\section*{Critical thickness on a thin membrane: the assumption that it stays flat}

A film shares its misfit with a thin substrate, which raises the critical thickness $h_c$ for misfit dislocations. For a substrate of thickness $h_s$ that slides freely, stays flat and has the same modulus as the film,
\begin{equation}
\frac{1}{h_c}=\frac{1}{h_0}-\frac{1}{h_s},
\label{eq:flat}
\end{equation}
where $h_0$ is the thick-substrate value at fixed dislocation logarithm. We derive this result, let the membrane bend, and evaluate the change for a model of Ge on Si.

\subsection*{Premises}

The substrate occupies $0<z<h_s$ and the film $h_s<z<H$, with $H=h_s+h_f$ and film fraction $x=h_f/H$. Both are linearly elastic, cubic (001) layers with biaxial modulus $M=C_{11}+C_{12}-2C_{12}^2/C_{11}$. The free lattice parameter of the film exceeds that of the substrate by a fraction $f$, with $0<f\ll1$. We treat the interior of a disc of radius $a\gg H$ whose deflection is small compared with $H$, using linear plate theory. The coherent in-plane elastic strain is
\begin{equation}
\varepsilon(z)=e+\kappa\left(z-\frac H2\right)-f\,\Theta(z-h_s),
\end{equation}
and the stress is $\sigma=M\varepsilon$. Here $\Theta$ is the unit step, $e$ is the mid-plane strain measured from the free substrate lattice, and $\kappa$ is the curvature, equal in both directions and positive when the film is on the convex side.

A dislocation that threads the whole film and glides sideways leaves a misfit segment in the interface. By the Peach--Koehler formula, the coherent stress does work $b_eN$ per unit length of segment. Here $b_e$ is the in-plane Burgers component perpendicular to the segment, and $N=-\int_{h_s}^{H}\sigma\,dz$ is the compressive force in the film per unit width. The segment costs an energy $\Gamma$ per unit length. This energy contains the logarithm, and we hold it fixed, independent of both thicknesses and of bending.

The critical thickness is defined by $b_eN=\Gamma$. A thick substrate has $N=Mfh_f$, so the criterion can be written
\begin{equation}
N=Mfh_0,\qquad h_0=\frac{\Gamma}{Mfb_e}.
\label{eq:crit}
\end{equation}

\subsection*{Where flatness enters}

Free sliding means zero net in-plane force, $\int_0^H\sigma\,dz=0$, which gives $e=fx$ for any $\kappa$. The centre of the film lies $h_s/2$ above the mid-plane, so
\begin{equation}
N=Mh_f\left[f(1-x)-\frac{\kappa h_s}{2}\right].
\label{eq:force}
\end{equation}
Flatness enters when we set $\kappa=0$. Then $N=Mfh_fh_s/H$, and Eq.~\eqref{eq:crit} gives Eq.~\eqref{eq:flat}. This force stays below $Mfh_s$, so there is no finite critical thickness for $h_s\le h_0$.

The bending moment per unit width is
\begin{equation}
\int_0^H\sigma\left(z-\frac H2\right)dz
=M\left(\frac{\kappa H^3}{12}-\frac{fh_fh_s}{2}\right).
\end{equation}
It is nonzero at $\kappa=0$: a flat membrane needs a support that supplies this moment.

\subsection*{Letting the membrane bend}

Without such a support the moment vanishes, and $\kappa=6fx(1-x)/H$. Equation~\eqref{eq:force} becomes
\begin{equation}
N=Mfh_s\,x\,[1-3x(1-x)]=Mfh_s\,\frac{1+(3x-1)^3}{9}.
\label{eq:bentforce}
\end{equation}
The square bracket is the factor by which bending lowers the driving force. Solving Eq.~\eqref{eq:crit} with the real cube root gives
\begin{equation}
h_c=\frac{h_sx_c}{1-x_c},\qquad
x_c=\frac13\left[1-\left(1-\frac{9h_0}{h_s}\right)^{1/3}\right].
\label{eq:bent}
\end{equation}
As $x$ goes from 0 to 1, the force in Eq.~\eqref{eq:bentforce} rises monotonically from 0 to $Mfh_s$. A finite critical thickness therefore still requires $h_s>h_0$.

Expanding Eq.~\eqref{eq:bent} for $9h_0\ll h_s$ gives
\begin{equation}
\frac{1}{h_c}=\frac{1}{h_0}-\frac{4}{h_s}-\frac{6h_0}{h_s^2}+\dots
\label{eq:series}
\end{equation}
The first correction to Eq.~\eqref{eq:flat} is $-3/h_s$. It is of the same order as the compliance term $-1/h_s$ and three times as large.

The factor 4 also holds for different moduli, $M_f$ in the film and $M_s$ in the substrate. For $h_f\ll h_s$ the film acts as a force $N$ on the top face of the substrate, which stretches by $N/(M_sh_s)$. The moment $Nh_s/2$ produces a curvature $6N/(M_sh_s^2)$, adding $3N/(M_sh_s)$ to the strain of that face. Hence $N=M_fh_f[f-4N/(M_sh_s)]$. With $h_0$ defined by $M_f$, to first order,
\begin{equation}
\frac{1}{h_c}=\frac{1}{h_0}-\frac{4m}{h_s},\qquad m=\frac{M_f}{M_s}.
\label{eq:moduli}
\end{equation}
For a flat substrate, $m$ replaces $4m$.

\subsection*{Size for Ge on Si}

The compiled Ge values $C_{11}=129$~GPa and $C_{12}=48$~GPa (Råsander 2015) give $M=141$~GPa, which we first use for both layers. We assume $f=0.04$, $b_e=0.2$~nm and $\Gamma=12$~eV/nm, so the following results are the model's. Equation~\eqref{eq:crit} gives $h_0=1.70$~nm.

The deflection of the disc is $\kappa a^2/2$, so the small-deflection premise reads $a\ll a_*=\sqrt{2H/\kappa}$. The last column gives this bound at $h_f=h_c$; the bent results apply for $H\ll a\ll a_*$.

\begin{center}
\begin{tabular}{cccccc}
\hline
$h_s$ (nm) & \multicolumn{3}{c}{$h_c$ (nm)} & increase, & $a_*/H$\\
 & flat & first order & bent, Eq.~\eqref{eq:bent} & bent over flat & \\
\hline
20 & 1.86 & 2.58 & 2.93 & 58\% & 8.6\\
50 & 1.76 & 1.97 & 1.99 & 13\% & 15\\
100 & 1.73 & 1.83 & 1.83 & 5.7\% & 22\\
\hline
\end{tabular}
\end{center}

The first-order column keeps the first two terms of Eq.~\eqref{eq:series}. In each row, bending adds more to $h_c$ than the whole gain $h_c-h_0$ of the flat membrane.

The plot below shows $h_c$ against $h_s$ for the flat and the bent membrane, with equal moduli and $h_0=1.70$ nm held fixed. All three curves approach $h_0$ on a thick substrate, but the first-order form follows the full bent result only for $h_s\gg9h_0$. As the substrate thins, the bent result rises steeply near $h_s=9h_0=15.3$ nm, where $x_c=1/3$ and the force in Eq.~\eqref{eq:bentforce} is stationary in $x$.

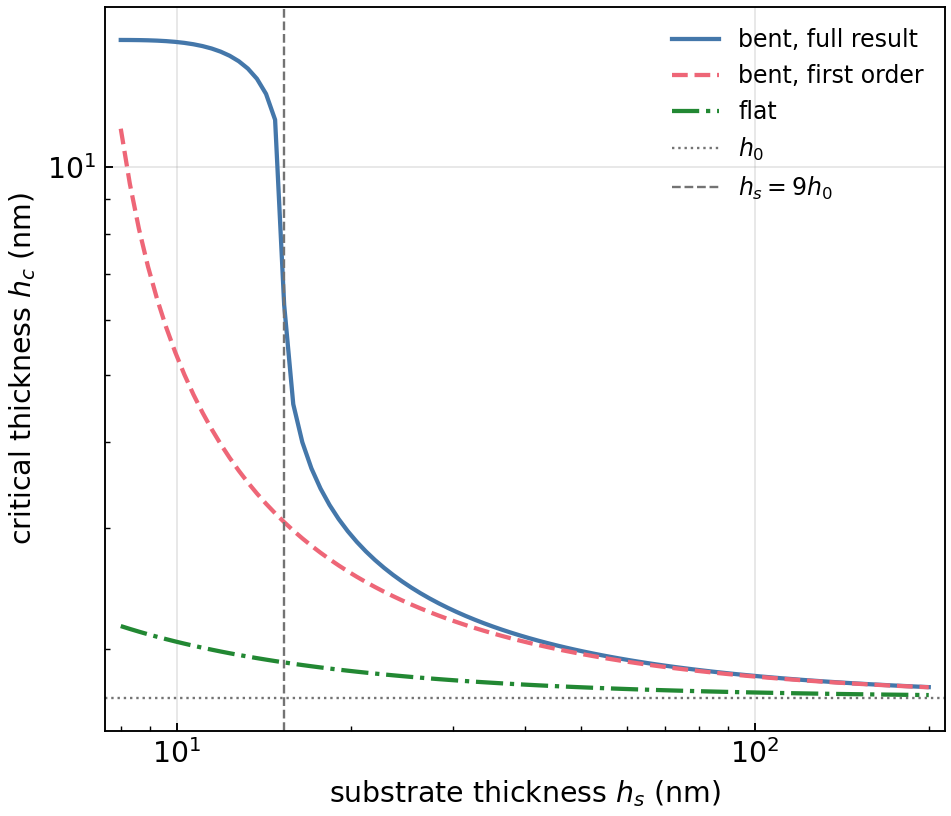

The compiled Si values $C_{11}=165.64$~GPa and $C_{12}=63.94$~GPa (Oses 2018) give $M_s=180$~GPa and $m=0.784$. With this ratio and $h_s=50$~nm, the flat membrane has $h_c=1.75$~nm. Equation~\eqref{eq:moduli} gives 1.90~nm for the bent one, a first-order increase of 9.0\%.